## Temporal coherence function of blackbody radiation

Thermal radiation at temperature $T$ has a first-order coherence function that can be written in closed form with the Hurwitz zeta function. The derivation starts from the quantized field in equilibrium and gives the coherence function, its limits, the coherence time and the photon degeneracy.

### Premises and conventions

1. The field occupies a vacuum box of side $L$ and volume $V=L^3$ with periodic boundary conditions. The limit $L\to\infty$ is taken at fixed delay $\tau$.
2. The field is in thermal equilibrium, with density operator $\rho=e^{-H/k_BT}/Z$ and $H=\sum_{\mathbf k\lambda}\hbar\omega_k a^\dagger_{\mathbf k\lambda}a_{\mathbf k\lambda}$, where $\omega_k=c|\mathbf k|$. The constant zero-point energy cancels between numerator and $Z$.
3. One Cartesian component of the electric field is observed at a fixed point $\mathbf r$. Its positive-frequency part varies as $e^{-i\omega t}$:

$$E^{(+)}(t)=i\sum_{\mathbf k\lambda}\sqrt{\frac{\hbar\omega_k}{2\varepsilon_0V}}\;e_{\mathbf k\lambda}\,a_{\mathbf k\lambda}\,e^{i(\mathbf k\cdot\mathbf r-\omega_kt)},\qquad E^{(-)}=\left(E^{(+)}\right)^\dagger .$$

Here $e_{\mathbf k\lambda}$ is the observed component of the real unit polarization vector, and $\lambda=1,2$.

4. The detector absorbs photons, and its mean signal is proportional to $\langle E^{(-)}E^{(+)}\rangle$ with a factor independent of frequency.

The correlation function and its normalized form are

$$G(\tau)=\langle E^{(-)}(t)E^{(+)}(t+\tau)\rangle,\qquad \gamma(\tau)=\frac{G(\tau)}{G(0)} .$$

The opposite order of the time arguments would replace $\gamma$ by its complex conjugate.

### Occupation of one mode

The density operator is a product over modes and is diagonal in the photon numbers. Hence $\langle a^\dagger_{\mathbf k\lambda}a_{\mathbf k'\lambda'}\rangle$ vanishes unless the two modes coincide. For one mode put $x=\hbar\omega/k_BT$. The probability of $n$ photons is $(1-e^{-x})e^{-nx}$, and the mean number is

$$\bar n(\omega)=(1-e^{-x})\sum_{n=0}^\infty n\,e^{-nx}=(1-e^{-x})\frac{e^{-x}}{(1-e^{-x})^2}=\frac{1}{e^{\hbar\omega/k_BT}-1}.$$

This mean number of photons in one mode is the degeneracy parameter at frequency $\omega$.

### From the mode sum to the spectrum

Inserting the field into $G(\tau)$ leaves the diagonal terms. The spatial phases cancel, and so does the time $t$:

$$G(\tau)=\sum_{\mathbf k\lambda}\frac{\hbar\omega_k}{2\varepsilon_0V}\,e_{\mathbf k\lambda}^2\,\bar n(\omega_k)\,e^{-i\omega_k\tau}.$$

The two polarization vectors and $\mathbf k/|\mathbf k|$ form an orthonormal basis. If $\theta$ is the angle between $\mathbf k$ and the observed axis, then $\sum_\lambda e_{\mathbf k\lambda}^2=1-\cos^2\theta$. Its average over directions is

$$\frac12\int_0^\pi(1-\cos^2\theta)\sin\theta\,d\theta=\frac23 .$$

Allowed wavevectors are spaced by $2\pi/L$ along each axis. In the limit $L\to\infty$ the sum over $\mathbf k$ therefore becomes an integral with the weight

$$\frac{V}{(2\pi)^3}4\pi k^2\,dk=\frac{V\omega^2}{2\pi^2c^3}\,d\omega .$$

Multiplying the three factors gives

$$G(\tau)=\frac{\hbar}{6\pi^2\varepsilon_0c^3}\int_0^\infty\frac{\omega^3e^{-i\omega\tau}}{e^{\hbar\omega/k_BT}-1}\,d\omega .$$

The prefactor can be checked against the energy density. Each component has $\langle{:}E^2{:}\rangle=2G(0)$, since the terms with two annihilation or two creation operators have zero mean. Three components contribute equally by isotropy. In a plane wave the magnetic amplitude is the electric one divided by $c$, so the electric and magnetic energies are equal. The energy density is thus

$$u=\varepsilon_0\cdot3\cdot2G(0)=\int_0^\infty\frac{\hbar\omega^3}{\pi^2c^3}\,\bar n(\omega)\,d\omega ,$$

which is Planck's law.

### The integral

Introduce the dimensionless delay $s=k_BT\tau/\hbar$ and substitute $x=\hbar\omega/k_BT$. Then

$$\gamma(\tau)=\frac{J(s)}{J(0)},\qquad J(s)=\int_0^\infty\frac{x^3e^{-isx}}{e^x-1}\,dx .$$

For $x>0$ the geometric series gives $1/(e^x-1)=\sum_{n=1}^\infty e^{-nx}$. Differentiating $\int_0^\infty e^{-px}dx=1/p$ three times with respect to $p$ gives

$$\int_0^\infty x^3e^{-px}\,dx=\frac{6}{p^4},\qquad \operatorname{Re}p>0 .$$

Sum and integral may be interchanged by Fubini's theorem, because the integrals of the absolute values add up to $6\sum_n n^{-4}$, which is finite. With $p=n+is$,

$$J(s)=6\sum_{n=1}^\infty\frac{1}{(n+is)^4}=6\,\zeta(4,1+is),$$

where the Hurwitz zeta function is $\zeta(q,a)=\sum_{m=0}^\infty(m+a)^{-q}$ for $\operatorname{Re}q>1$ and $a\neq0,-1,-2,\dots$. At zero delay $\zeta(4,1)=\zeta(4)=\pi^4/90$, so $J(0)=\pi^4/15$. The result is

$$\boxed{\;\gamma(\tau)=\frac{90}{\pi^4}\,\zeta\!\left(4,\,1+\frac{ik_BT\tau}{\hbar}\right)\;}$$

It depends on temperature and delay through their product alone. It also obeys $\gamma(-\tau)=\gamma^*(\tau)$.

### The real part and the interference signal

Let an ideal, dispersionless delay device superpose the field and its delayed copy with equal weights, $E_d^{(+)}(t)=\tfrac12[E^{(+)}(t)+E^{(+)}(t+\tau)]$. The signal is proportional to

$$\langle E_d^{(-)}E_d^{(+)}\rangle=\tfrac14\left[2G(0)+G(\tau)+G(-\tau)\right]=\tfrac12G(0)\left[1+\operatorname{Re}\gamma(\tau)\right].$$

The real part reduces to elementary functions. For $s\neq0$, adding the series to its complex conjugate gives a sum over all nonzero integers:

$$2\operatorname{Re}\zeta(4,1+is)=\sum_{n=-\infty}^{\infty}\frac{1}{(n+is)^4}-\frac1{s^4}.$$

The partial-fraction expansion $\sum_n(n+z)^{-2}=\pi^2/\sin^2\pi z$ holds for noninteger $z$. Differentiating it twice and dividing by 6 gives

$$\sum_{n=-\infty}^{\infty}\frac1{(n+z)^4}=\pi^4\left[\frac1{\sin^4\pi z}-\frac{2}{3\sin^2\pi z}\right].$$

At $z=is$ one has $\sin^2\pi z=-\sinh^2\pi s$. Multiplication by $45/\pi^4$ then yields

$$\operatorname{Re}\gamma=\frac{15\,(3+2\sinh^2\pi s)}{\sinh^4\pi s}-\frac{45}{(\pi s)^4}.$$

### Short and long delays

The normalized spectrum in the variable $x$ is $P(x)=(15/\pi^4)\,x^3/(e^x-1)$. Expanding the denominator as before gives its first two moments:

$$\langle x\rangle=\frac{15}{\pi^4}\,4!\,\zeta(5),\qquad \langle x^2\rangle=\frac{15}{\pi^4}\,5!\,\zeta(6).$$

Since $\gamma=\langle e^{-isx}\rangle$, its expansion begins with $1-is\langle x\rangle-\tfrac12s^2\langle x^2\rangle$. The squared modulus is even in $s$, so

$$|\gamma|^2=1-\left(\langle x^2\rangle-\langle x\rangle^2\right)s^2+O(s^4).$$

The variance in the bracket is 4.11. The initial loss of coherence is thus governed by the spectral width, while the mean frequency enters the phase.

For $s\to+\infty$, write the series as a Riemann sum with step $1/s$:

$$s^3\zeta(4,1+is)=\frac1s\sum_{n=1}^\infty\frac{1}{(n/s+i)^4}\;\longrightarrow\;\int_0^\infty\frac{du}{(u+i)^4}=\frac{1}{3i^3}=\frac i3 .$$

The limit is justified because the summand is continuous and its modulus $(1+u^2)^{-2}$ is decreasing and integrable, which makes the tails uniformly small. Hence

$$\gamma(\tau)\sim\frac{30\,i}{\pi^4}\left(\frac{\hbar}{k_BT\tau}\right)^3,\qquad \tau\to+\infty .$$

The modulus decays as a power of the delay, not exponentially.

The full modulus $|\gamma|$ is compared with this long-delay law as a function of the dimensionless delay $s$, so the curves hold for every temperature. At the shortest delays shown the law lies far above the full result, and at long delays the two run together along a straight line on the logarithmic axes.

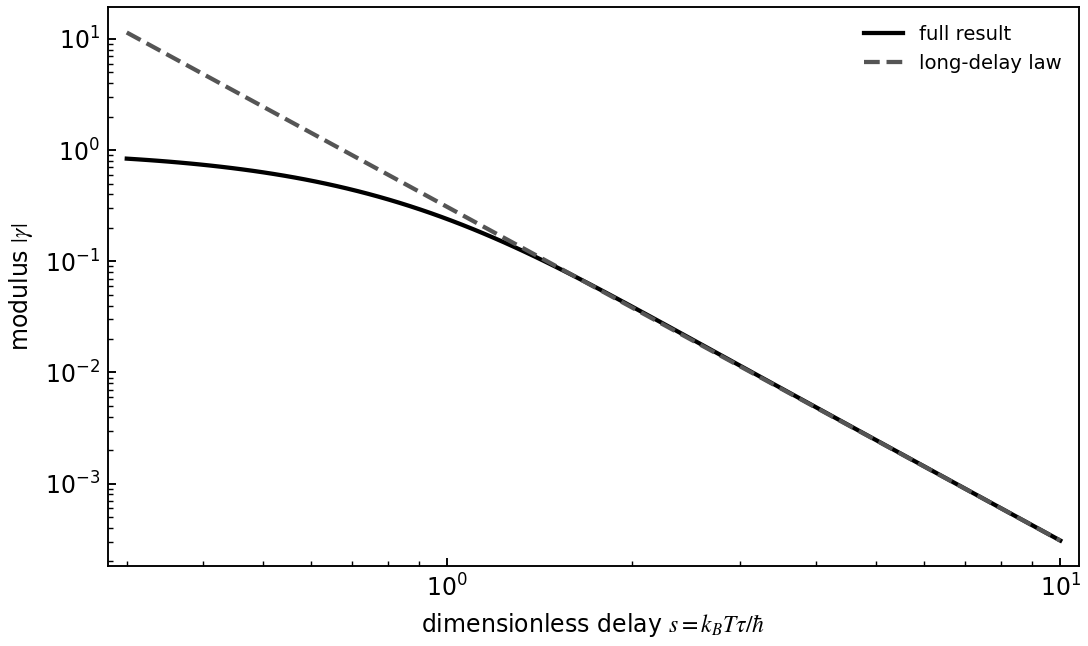

### Coherence time

Define the coherence time by

$$\tau_c=\int_{-\infty}^{\infty}|\gamma(\tau)|^2\,d\tau .$$

This definition has a direct meaning in photon counting. The thermal state is Gaussian with zero mean, so Wick's theorem factorizes the fourth-order correlation of the observed component:

$$g^{(2)}(\tau)=\frac{\langle E^{(-)}(t)E^{(-)}(t+\tau)E^{(+)}(t+\tau)E^{(+)}(t)\rangle}{G(0)^2}=1+|\gamma(\tau)|^2 .$$

Thus $\tau_c$ is the area of the excess of $g^{(2)}$ above 1.

The function $\gamma$ is the Fourier transform of $P$, which is square integrable. Parseval's theorem and $d\tau=(\hbar/k_BT)\,ds$ give

$$\tau_c=\frac{\hbar}{k_BT}\,2\pi\int_0^\infty P(x)^2dx=\frac{\hbar}{k_BT}\,2\pi\left(\frac{15}{\pi^4}\right)^2\int_0^\infty\frac{x^6}{(e^x-1)^2}\,dx .$$

Squaring the geometric series produces $(e^x-1)^{-2}=\sum_{m=2}^\infty(m-1)e^{-mx}$. All terms are nonnegative, so termwise integration is allowed by Tonelli's theorem:

$$\int_0^\infty\frac{x^6}{(e^x-1)^2}\,dx=6!\sum_{m=2}^\infty\frac{m-1}{m^7}=6!\,[\zeta(6)-\zeta(7)].$$

Therefore

$$\tau_c=C\,\frac{\hbar}{k_BT},\qquad C=2\pi\left(\frac{15}{\pi^4}\right)^2 6!\,[\zeta(6)-\zeta(7)] .$$

The coefficient is $C=$ 0.965, so the coherence time is of order $\hbar/k_BT$.

### Degeneracy and the spectrum

The condition $\bar n(\omega)>1$ is equivalent to $e^{\hbar\omega/k_BT}<2$, or $\hbar\omega<k_BT\ln2$. Modes below this frequency hold more than one photon on average.

Weighting $\bar n$ with the energy spectrum gives a mean degeneracy independent of temperature. The same squared series yields

$$\int_0^\infty P(x)\,\frac{1}{e^x-1}\,dx=\frac{15}{\pi^4}\,3!\,[\zeta(3)-\zeta(4)] .$$

Its value is 0.111. In this average the radiation is nondegenerate, although its low-frequency modes are highly occupied.

### Numerical illustration: radiation in a wafer furnace

Consider an evacuated furnace for semiconductor wafers, modelled as a closed cavity with all surfaces at the uniform temperature 1300 K. The limit of a large box is used, so the preceding formulas apply at a point inside it.

The thermal time is $\hbar/k_BT=$ 5.88 fs. Multiplication by $C$ gives a coherence time of 5.67 fs and a coherence length $c\tau_c$ of 1700 nm.

Now choose a delay of 3 fs, which corresponds to $s=$ 0.511. Summing the first 100 terms of the zeta series gives

- $\operatorname{Re}\gamma=$ −0.139,
- $\operatorname{Im}\gamma=$ −0.605,
- $|\gamma|=$ 0.620.

The omitted terms change $\gamma$ by less than $30/(\pi^4N^3)=$ 3.1 × 10⁻⁷, where $N$ is the number of terms kept. This follows from $|n+is|\ge n$ and $\sum_{n>N}n^{-4}<\int_N^\infty y^{-4}dy=1/(3N^3)$.

The interference signal is the fraction $(1+\operatorname{Re}\gamma)/2=$ 0.430 of its zero-delay value. It lies below one half, the value for uncorrelated fields, because $\operatorname{Re}\gamma$ is negative at this delay. The photon correlation is $g^{(2)}=$ 1.38.

At a vacuum wavelength of 2000 nm the ratio $\hbar\omega/k_BT$ is 5.53, and the degeneracy parameter is $\bar n=$ 0.00397. A mode at this wavelength therefore holds far less than one photon on average, while the cavity field as a whole keeps its first-order coherence for a time of order 5.67 fs.